# Matching three Raman geometries to their curves

A zincblende crystal is studied by Raman backscattering at normal incidence. The intensity $I_T$ of its transverse optical (TO) phonons, in units of a common strength $S_T$, follows from the symmetry of the Raman tensor. Three arrangements are on offer:

- **A:** a (110) face, with incident and detected fields parallel
- **B:** a (110) face, with the two fields crossed
- **C:** a (111) face, with the fields either parallel or crossed

The fields turn together, and $a$ is the angle of the incident one. On (110) it is measured from [001].

Cover the legend and leave the thin dashed curve aside.

1. Assign A, B and C to the three heavy lines.
2. Find the range of angles in which each arrangement gives the strongest signal.

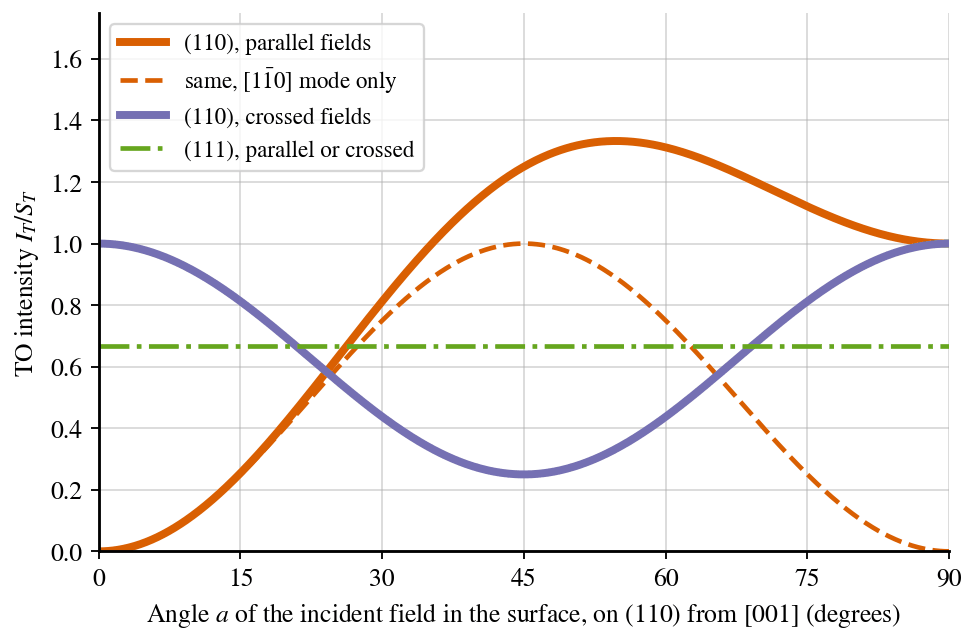

## Line of reasoning

**The flat line is C.** The intensity is quadratic in each field, so when both turn together it can contain only the angular harmonics 0, 2 and 4. The threefold axis of a (111) face admits only multiples of 3. The constant alone survives.

**The line symmetric about 45° is B.** With crossed fields, replacing $a$ by $90^\circ-a$ exchanges the two polarization directions, apart from a mirror reflection that the (110) face possesses. The Raman tensor is symmetric in the two fields, so the intensity stays the same.

**The lopsided line is A.** Its start at zero confirms this: a non-zero tensor element needs three different cube axes, and two fields along [001] use the same one twice.

**Now the ranking.** B leads at small angles and A at large ones. Look at where their heavy lines cross on the left: the crossing lies *below* the flat line. C must therefore win in a window around it. The window's edges are the two points where the flat line meets B and then A, only about 5° apart. At the crossing itself, C leads by a factor of roughly $0.67/0.58 \approx 1.15$.

C has a second strength. If the in-plane orientation of the crystal is unknown, it guarantees the largest minimum signal; compare the lowest points of the three heavy lines.

**What the dashed curve adds.** It shows the part of A that comes from atoms vibrating along $[1\bar{1}0]$. The gap up to the heavy line is the other TO mode, vibrating along [001]. Follow that gap to the right edge, where A and B tie. A's signal there belongs entirely to the [001] vibration. B's belongs entirely to $[1\bar{1}0]$, because its fields lie along $[1\bar{1}0]$ and [001], and their product drives no [001] motion. At 90°, then, turning the analyser by a right angle leaves the TO intensity unchanged but switches the vibration being detected.